\section*{Approach to convexity of the effective potential in the ordered phase}

\subsection*{Premises and conventions}

Let $\phi$ be one real scalar field ($N=1$) in $d$ dimensions with Boltzmann weight $e^{-S}$, so that the action is dimensionless and $\phi^2$ has the dimension (length)$^{2-d}$. The effective average action $\Gamma_k$ is given at a cutoff $k=\Lambda$ and is continued to smaller wave numbers $k$ by the Wetterich equation
\begin{equation}\label{eq:wetterich}
k\,\partial_k\Gamma_k=\frac12\,\mathrm{Tr}\Big[\big(k\,\partial_kR_k\big)\big(\Gamma_k^{(2)}+R_k\big)^{-1}\Big],
\end{equation}
where $\Gamma_k^{(2)}$ is the second functional derivative and $R_k$ the regulator. Primes denote derivatives with respect to $\phi$. The results hold under three premises.

\textbf{P1.} The dimension is $d>2$. Equation~\eqref{eq:wetterich} is evaluated at uniform fields in the local potential approximation, with the optimised regulator:
\begin{equation}\label{eq:lpa}
\Gamma_k=\int\mathrm{d}^dr\,\Big[\tfrac12(\nabla\phi)^2+U_k(\phi)\Big],\qquad R_k(q)=(k^2-q^2)\,\theta(k^2-q^2).
\end{equation}

\textbf{P2.} For $0<k\le\Lambda$ the flow has a solution $U_k(\phi)$ that is even in $\phi$, smooth in $\phi$ and $k$, and has
\begin{equation}\label{eq:W}
W_k(\phi)\equiv k^2+U_k''(\phi)>0 .
\end{equation}
The regulated propagator of the modes with $q<k$ is $1/W_k$, and $W_k=0$ is called the regulator pole.

\textbf{P3.} At each $k$ the curvature $U_k''$ is a non-decreasing function of $|\phi|$, and there is a field $L>0$ with $U_\Lambda'(L)\ge0$.

The following abbreviations are used:
\begin{equation}\label{eq:defs}
v_d=\frac{1}{2^{d+1}\pi^{d/2}\,\Gamma(d/2)},\qquad c=\frac{4v_d}{d},\qquad \epsilon=c\,k^{d-2},\qquad G_k(\phi)=\frac{c\,k^d}{W_k(\phi)} .
\end{equation}
Here $\Gamma(d/2)$ is Euler's gamma function. Both $\epsilon$ and $G_k$ have the dimension of $\phi^2$, and $\epsilon\to0$ as $k\to0$ because $d>2$.

\subsection*{Statement}

Under P1--P3 there is a number $\phi_0$ with $0\le\phi_0\le L$ such that, uniformly in $\phi$,
\begin{equation}\label{eq:main}
\lim_{k\to0}G_k(\phi)=G_0(\phi)\equiv\max\big(\phi_0^2-\phi^2,\,0\big).
\end{equation}
The ordered phase is defined by $\phi_0>0$. In it the following hold as $k\to0$.

\textbf{(a) Attraction to the pole.} Uniformly on each closed interval inside $|\phi|<\phi_0$,
\begin{equation}\label{eq:pole}
k^2+U_k''(\phi)=\frac{4v_d}{d}\,\frac{k^d}{\phi_0^2-\phi^2}\,\big[1+o(1)\big].
\end{equation}
Hence $U_k''/k^2$ tends to $-1$ from above, and its distance from $-1$ vanishes as $k^{d-2}$.

\textbf{(b) Flattening.} On the same intervals, with $x=\phi/\phi_0$,
\begin{equation}\label{eq:flat}
U_k(\phi)-U_k(0)=-\tfrac12k^2\phi^2+c\,k^d\,F(x)+o(k^d),
\end{equation}
where
\begin{equation}\label{eq:F}
F(x)=\tfrac12\big[(1+x)\ln(1+x)+(1-x)\ln(1-x)\big].
\end{equation}

\textbf{(c) Maxwell construction.} The limit $U_0=\lim_{k\to0}U_k$ exists and is convex. It is constant for $|\phi|\le\phi_0$ and increases strictly with $|\phi|$ beyond $\phi_0$. The absolute minima of $U_k$ tend to $\pm\phi_0$, and uniformly in $\phi$
\begin{equation}\label{eq:approach}
U_k(\phi)=U_0(\phi)+\tfrac12k^2G_0(\phi)+o(k^2).
\end{equation}

\textbf{Criterion for order.} Suppose that at one scale $k_1$, with $\epsilon_1=c\,k_1^{d-2}$, there are constants $0<A<1$ and $\rho_1>0$ such that $G_{k_1}\ge A(\rho_1-\phi^2)$ for $\phi^2\le\rho_1$. Then
\begin{equation}\label{eq:criterion}
\phi_0^2\ \ge\ \rho_1-\frac{d^2\,\epsilon_1}{8(d-2)\,A(1-A)} ,
\end{equation}
so the system is ordered if the right-hand side is positive.

\subsection*{Proof}

\textbf{Step 1: the flow of the potential.} At a uniform field the ansatz \eqref{eq:lpa} gives $\Gamma_k^{(2)}=q^2+U_k''$, and the trace per unit volume is $\int\mathrm{d}^dq/(2\pi)^d$. The scale derivative of the regulator is $k\,\partial_kR_k=2k^2\theta(k^2-q^2)$, since the delta function from the step multiplies the vanishing factor $k^2-q^2$. For $q<k$ one has $q^2+R_k=k^2$, so the integrand is constant on the ball $q<k$. The unit sphere has the area $2\pi^{d/2}/\Gamma(d/2)$, which gives
\begin{equation}\label{eq:ball}
\int_{q<k}\frac{\mathrm{d}^dq}{(2\pi)^d}=4v_d\int_0^kq^{d-1}\,\mathrm{d}q=c\,k^d .
\end{equation}
Equation~\eqref{eq:wetterich} therefore becomes
\begin{equation}\label{eq:flow}
k\,\partial_kU_k=\frac{c\,k^{d+2}}{k^2+U_k''}=k^2G_k .
\end{equation}

\textbf{Step 2: the equation for $G$.} Let $s=\ln(\Lambda/k)$, which increases towards the infrared, let a dot denote $\partial_s$, and drop the index $k$ where it is not needed. Then $\dot\epsilon=-(d-2)\epsilon$ and $\dot U=-k^2G$. Differentiating the last relation twice in $\phi$ and adding $\partial_sk^2=-2k^2$ gives $\dot W=-k^2(G''+2)$. On the other hand $W=ck^d/G$ gives $\dot W=-k^2\epsilon\,(\dot G+d\,G)/G^2$. Equating the two expressions yields
\begin{equation}\label{eq:G}
E[G]=0,\qquad E[H]\equiv\epsilon\,\big(\dot H+d\,H\big)-H^2\,\big(H''+2\big).
\end{equation}
By P2 and P3 the function $G$ is positive, even and non-increasing in $|\phi|$.

For $\phi\ge0$ it follows that $\dot U'=-k^2G'\ge0$, so $U_k'(L)\ge U_\Lambda'(L)\ge0$ at every scale. Since $U_k'(0)=0$ and $U_k''$ is non-decreasing on $[0,L]$,
\begin{equation}\label{eq:L}
L\,U_k''(L)\ \ge\ \int_0^LU_k''\,\mathrm{d}\phi=U_k'(L)\ \ge\ 0 .
\end{equation}
Thus $W(L)\ge k^2$ and $G(L)\le\epsilon$, which tends to zero.

Define $\phi_0$ as the supremum of the fields $b>0$ at which $G_k(b)$ does not tend to zero as $k\to0$, and put $\phi_0=0$ if there is no such field. The monotonicity of $G$ in $|\phi|$ then gives three facts: $\phi_0\le L$; $G_k(b)\to0$ for every $b>\phi_0$; and $\limsup_{k\to0}G_k(b)>0$ for every $0<b<\phi_0$.

\textbf{Step 3: comparison lemma.} Let $H(\phi,s)$ be smooth on the strip $|\phi|\le b$, $s\ge s_1$. If $E[H]>0$ on the strip, and $H>G$ both at $s=s_1$ and on the edges $\phi=\pm b$, then $H>G$ on the whole strip. The same holds with all three inequalities reversed.

To prove this, suppose that $H-G$ vanishes somewhere. The interval in $\phi$ is compact, so there is a first $s>s_1$ at which this happens, and the point of contact lies in the interior. At that point $H=G$. The difference has a minimum in $\phi$ there, so $(H-G)''\ge0$, and it was positive at earlier $s$, so $\dot H-\dot G\le0$. Consequently
\begin{equation}\label{eq:contact}
E[H]=E[H]-E[G]=\epsilon\,(\dot H-\dot G)-G^2\,(H-G)''\le0 ,
\end{equation}
which contradicts $E[H]>0$. Reversing the signs proves the second form.

The comparison functions used below are the parabolas $H=A(s)\,y$ with $y=\rho(s)-\phi^2$. For them $H''/A=-2$, and with $B=\dot A+d\,A$ the definition in \eqref{eq:G} gives
\begin{equation}\label{eq:parabola}
E[H]=\epsilon\,B\,y+\epsilon\,A\,\dot\rho-2(1-A)A^2y^2 .
\end{equation}

\textbf{Step 4: upper bound.} Take $b>\phi_0$ and $\eta>0$. By Step 2 there is an $s_1$ such that $G(\pm b)<\eta$ for all $s\ge s_1$. Choose
\begin{equation}\label{eq:upperchoice}
\rho=b^2+\eta,\qquad A=1+M\,e^{-d\,(s-s_1)},
\end{equation}
with $M>0$ so large that $M\eta$ exceeds the maximum of $G$ at $s_1$. On the strip $y\ge\eta$ and $A>1$, so $H>G$ at $s_1$ and on the edges. Moreover $B=d$ and $\dot\rho=0$, and \eqref{eq:parabola} becomes
\begin{equation}\label{eq:upperres}
E[H]=\epsilon\,d\,y+2(A-1)A^2y^2>0 .
\end{equation}
The lemma gives $G<H$ for all $s\ge s_1$, and $H$ tends uniformly to $b^2+\eta-\phi^2$. Outside the strip $G\le G(b)<\eta$. Letting $\eta\to0$ and $b\to\phi_0$ gives, uniformly in $\phi$,
\begin{equation}\label{eq:upper}
\limsup_{k\to0}G_k(\phi)\le G_0(\phi).
\end{equation}
If $\phi_0=0$, this and $G>0$ prove \eqref{eq:main}.

\textbf{Step 5: lower bound.} Now let $0<A<1$, and let the parabola narrow at the rate $\dot\rho=-K\epsilon$ with a constant $K>0$. Completing the square in $y$ turns \eqref{eq:parabola} into
\begin{equation}\label{eq:square}
E[H]=-2(1-A)A^2\left[y-\frac{\epsilon B}{4A^2(1-A)}\right]^2-\epsilon^2A\left[K-\frac{B^2}{8A^3(1-A)}\right].
\end{equation}
Hence $E[H]<0$ for all $\phi$ provided that, at every $s\ge s_1$,
\begin{equation}\label{eq:K}
K>\frac{B^2}{8A^3(1-A)} .
\end{equation}
Integrating $\dot\rho=-K\epsilon$ with $\dot\epsilon=-(d-2)\epsilon$ gives
\begin{equation}\label{eq:rho}
\rho(s)=\rho(s_1)-K\,\frac{\epsilon_1-\epsilon}{d-2}\ \longrightarrow\ \rho(s_1)-\frac{K\epsilon_1}{d-2}\qquad(s\to\infty),
\end{equation}
where $\epsilon_1$ is the value of $\epsilon$ at $s_1$. Because $d>2$, the total narrowing is finite, and at fixed $K$ it tends to zero when the starting scale is moved into the infrared.

Take $0<b<\phi_0$. By Step 2 there are a $\delta>0$ and arbitrarily large values $s_1$ at which $G(b)>\delta$. By monotonicity $G>\delta$ on the whole interval $|\phi|\le b$ at each such $s_1$. Fix $0<A_1<A_2<1$ with $A_1b^2\le\delta$, and choose
\begin{equation}\label{eq:lowerchoice}
A=A_2-(A_2-A_1)\,e^{-d\,(s-s_1)},\qquad \rho(s_1)=b^2,\qquad K=\frac{d^2}{8A_1^3(1-A_2)} .
\end{equation}
Then $A_1\le A\le A_2$ and $B=d\,A_2<d$, so \eqref{eq:K} is satisfied, with a $K$ that does not depend on $s_1$. At $s_1$ one has $H\le A_1b^2\le\delta<G$. On the edges $H=A(\rho-b^2)\le0<G$. The reversed form of the lemma gives $G>H$ on the strip, and therefore, uniformly for $|\phi|\le b$,
\begin{equation}\label{eq:lower}
\liminf_{k\to0}G_k(\phi)\ \ge\ A_2\left(b^2-\frac{K\epsilon_1}{d-2}-\phi^2\right).
\end{equation}
The left-hand side does not depend on $s_1$, $A_2$ or $b$. Let first $s_1\to\infty$, so that $\epsilon_1\to0$, then $A_2\to1$, and finally $b\to\phi_0$. The right-hand side tends to $\phi_0^2-\phi^2$, while outside the strip $G>0$. Together with \eqref{eq:upper} this proves \eqref{eq:main}.

\textbf{Step 6: the criterion.} Keep $A$ constant in Step 5, so that $B=d\,A$ and \eqref{eq:K} reads $K>d^2/[8(1-A)A]$. Start on the strip $\phi^2\le\rho_1$ at the scale $k_1$ with any $\rho(s_1)<\rho_1$, which makes $H<G$ initially and on the edges. By the lemma and \eqref{eq:rho}, $G$ stays bounded away from zero at each field with $\phi^2<\rho(s_1)-K\epsilon_1/(d-2)$, and such a field satisfies $|\phi|\le\phi_0$ by the definition of $\phi_0$. Letting $\rho(s_1)\to\rho_1$ and $K$ tend to its lower limit gives \eqref{eq:criterion}.

The criterion can be met by a quartic initial potential. For $d=3$ take $U_\Lambda=-\Lambda^2\phi^2/4+\lambda\phi^4/12$ with $\lambda>0$, and put $\rho_1=\Lambda^2/(2\lambda)$ and $A=4c\lambda/\Lambda$. Then
\begin{equation}\label{eq:quartic}
G_\Lambda-A(\rho_1-\phi^2)=\frac{A\,\phi^4}{\rho_1+\phi^2}\ge0 ,
\end{equation}
and $U_\Lambda'$ vanishes at $L^2=3\rho_1$. For $A<1$, inserting $\epsilon_1=c\Lambda=A\rho_1/2$ in \eqref{eq:criterion} gives
\begin{equation}\label{eq:bracket}
\rho_1\left[1-\frac{9}{16(1-A)}\right]\le\phi_0^2\le3\rho_1 .
\end{equation}
A flow that starts from this potential and obeys P2 and P3 is therefore ordered if $A<7/16$.

\textbf{Step 7: proof of (a) and (b).} On a closed interval inside $|\phi|<\phi_0$ the limit $G_0$ is bounded away from zero. The uniform convergence \eqref{eq:main} can therefore be inverted in $W=ck^d/G$, which gives \eqref{eq:pole}. Dividing by $k^2$ shows that $1+U_k''/k^2$ is positive and asymptotic to $\epsilon/(\phi_0^2-\phi^2)$. This proves (a).

Since \eqref{eq:pole} is uniform, it may be integrated from $\phi=0$, where $U_k'=0$:
\begin{equation}\label{eq:slope}
U_k'(\phi)+k^2\phi=\frac{c\,k^d}{\phi_0}\,\operatorname{artanh}\frac{\phi}{\phi_0}\;\big[1+o(1)\big].
\end{equation}
The function \eqref{eq:F} satisfies $F(0)=0$ and $\mathrm{d}F/\mathrm{d}x=\operatorname{artanh}x$, so a second integration gives \eqref{eq:flat}. For $d>2$ the term of order $k^d$ vanishes faster than $k^2$, and the potential flattens as $-k^2\phi^2/2$. This proves (b).

\textbf{Step 8: proof of (c).} By \eqref{eq:main}, $G_k$ is bounded as $k\to0$, so the flow \eqref{eq:flow} can be integrated down to $k=0$. The limit $U_0$ therefore exists, and
\begin{equation}\label{eq:integrated}
U_k(\phi)-U_0(\phi)=\int_0^kq\,G_q(\phi)\,\mathrm{d}q>0 .
\end{equation}
Replacing $G_q$ by its uniform limit changes the integral by $o(k^2)$, which proves \eqref{eq:approach}. The function $U_k+k^2\phi^2/2$ has the second derivative $W_k>0$ and is convex. Its pointwise limit $U_0$ is thus convex and, being finite, continuous. By \eqref{eq:flat} and continuity, $U_0$ is constant for $|\phi|\le\phi_0$.

It remains to show that the constant piece ends at $\phi_0$. For a step $0<h<\phi_0$ form the second difference
\begin{equation}\label{eq:second}
D_k(\phi)=U_k(\phi+h)-2U_k(\phi)+U_k(\phi-h)=\int_{-h}^{h}\big(h-|u|\big)\,U_k''(\phi+u)\,\mathrm{d}u .
\end{equation}
By P3 it is non-decreasing for $\phi\ge h$, so $D_k(\phi_0)\le D_k(\phi_0+h)$. Suppose that $U_0$ were constant up to $\phi_0+2h$. It would then drop out of both differences, and \eqref{eq:approach} would give
\begin{equation}\label{eq:contradiction}
\frac{D_k(\phi_0)}{k^2}\to\frac{h\,(2\phi_0-h)}{2}>0,\qquad \frac{D_k(\phi_0+h)}{k^2}\to0 ,
\end{equation}
which contradicts that inequality. Since $h$ can be arbitrarily small, $U_0$ is constant on no larger interval. By convexity it increases strictly and without bound beyond $\phi_0$.

Finally, let $0<a<\phi_0<b$. For small $k$, part (a) gives $U_k''<0$ on $[-a,a]$, so no minimum lies there. For $|\phi|\ge b$, equation \eqref{eq:integrated} gives $U_k(\phi)>U_0(b)>U_0(\phi_0)$, whereas $U_k(\phi_0)\to U_0(\phi_0)$. For small $k$ the absolute minima therefore lie in $a<|\phi|<b$, and they tend to $\pm\phi_0$. This completes the proof.

\subsection*{Illustration: liquid--vapour coexistence}

A model fluid in $d=3$ has the number density $n$, the temperature $T$ and the free-energy density $f(n)+\tfrac12\kappa(\nabla n)^2$, with a constant $\kappa$. It is assumed that, for one chemical potential $\mu_c$, the function $f(n)-\mu_cn$ is even about a density $n_m$, and that the flow obeys P1--P3 and is ordered. The action $S$ is the volume integral of the free-energy density minus $\mu_cn$, divided by $k_BT$. It takes the form \eqref{eq:lpa} with
\begin{equation}\label{eq:map}
\phi=\sqrt{\frac{\kappa}{k_BT}}\,(n-n_m),\qquad U_k=\frac{f_k(n)-\mu_c\,n}{k_BT},
\end{equation}
where $f_k$ is the free-energy density at the scale $k$ and $f_\Lambda=f$. The fields $\mp\phi_0$ correspond to the vapour density $n_v=n_m-\Delta$ and the liquid density $n_l=n_m+\Delta$, so that $\phi_0^2=\kappa\Delta^2/(k_BT)$.

By (c), $f_0$ is convex and coincides between $n_v$ and $n_l$ with a straight line of slope $\mu_c$. On this segment the chemical potential $\mu=\partial f_0/\partial n$ equals $\mu_c$, and the pressure $p=\mu n-f_0=-k_BT\,U_0(0)$ is independent of $n$. This is the Maxwell construction in its common-tangent form.

Three quantities describe the approach to it, with $c=1/(6\pi^2)$. By \eqref{eq:pole} and \eqref{eq:approach}, the leading terms of the distance $W_k(0)/k^2$ from the pole and of the barrier $k_BT\,[U_k(0)-U_k(\phi_0)]$ are
\begin{equation}\label{eq:fluid}
w_k=\frac{c\,k}{\phi_0^2}=\frac{k_BT\,k}{6\pi^2\kappa\Delta^2},\qquad b_k=\tfrac12\kappa\Delta^2k^2 .
\end{equation}
The chemical potential including the regulator term is $\tilde\mu=\partial f_k/\partial n+\kappa k^2(n-n_m)$, so that $\tilde\mu-\mu_c=\sqrt{\kappa k_BT}\,(U_k'+k^2\phi)$. Solving the leading term of \eqref{eq:slope} for the density gives
\begin{equation}\label{eq:tanh}
n-n_m=\Delta\,\tanh\frac{\tilde\mu-\mu_c}{\delta\mu_k},\qquad \delta\mu_k=\frac{k_BT\,k^3}{6\pi^2\Delta} ,
\end{equation}
and the third quantity is the width $\delta\mu_k$ over which the density jump is rounded.

At $T=$ 110 K take the assumed model parameters $\kappa=$ 0.2 meV\,nm$^5$, $n_v=$ 1 nm$^{-3}$ and $n_l=$ 13 nm$^{-3}$. The numbers that follow belong to this model. The parameters give $\Delta=$ 6.0 nm$^{-3}$ and $\phi_0^2=$ 0.760 nm$^{-1}$, and the leading terms \eqref{eq:fluid} and \eqref{eq:tanh} take these values:

\begin{center}
\begin{tabular}{cccc}
\hline
$1/k$ (nm) & $w_k$ & $b_k$ (Pa) & $\delta\mu_k/(k_BT)$\\
\hline
5 & 0.00445 & 2.31 × 10⁴ & 2.25 × 10⁻⁵\\
50 & 4.45 × 10⁻⁴ & 231 & 2.25 × 10⁻⁸\\
500 & 4.45 × 10⁻⁵ & 2.31 & 2.25 × 10⁻¹¹\\
\hline
\end{tabular}
\end{center}

The distance from the pole falls as $k$, the barrier between liquid and vapour as $k^2$, and the width of the density jump as $k^3$. At $k=0$ the isotherm of the model has constant pressure and constant chemical potential for all densities between 1 nm$^{-3}$ and 13 nm$^{-3}$.

The reduced density $x=(n-n_m)/\Delta$ runs in the figure from the vapour at $x=-1$ to the liquid at $x=1$, and the curves show the leading term $b_k(1-x^2)$ of $k_BT\,(U_k-U_0)$ from \eqref{eq:approach}, at fixed $\kappa=$ 0.2 meV\,nm$^5$ and $\Delta=$ 6.0 nm$^{-3}$. Since $U_0$ is constant on this interval, each parabola is the barrier between the two phases at that scale. Its height falls from 2.31 × 10⁴ Pa at $1/k=$ 5 nm to 1440 Pa at $1/k=$ 20 nm, and the curves approach the flat segment of the Maxwell construction from above.

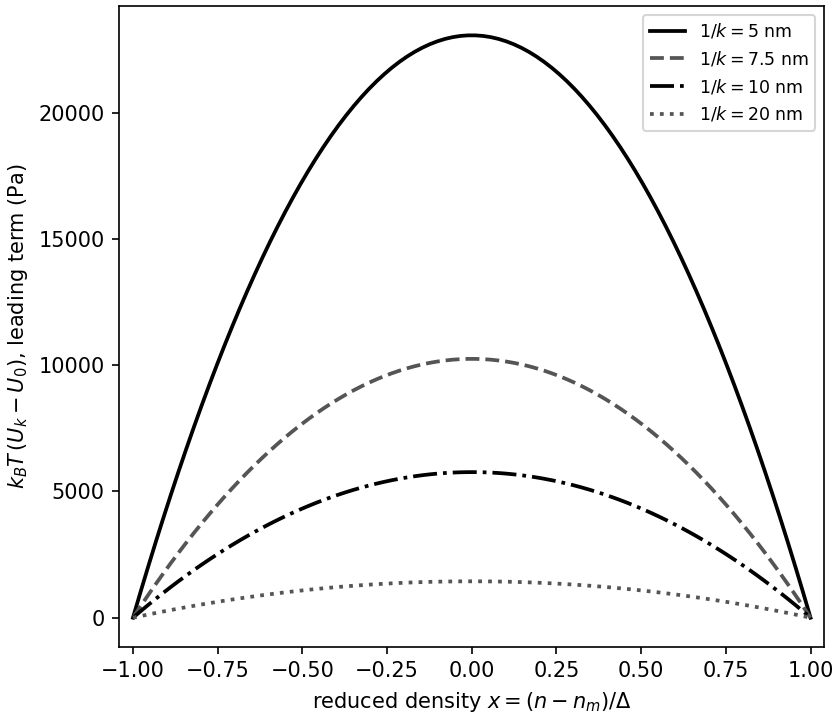

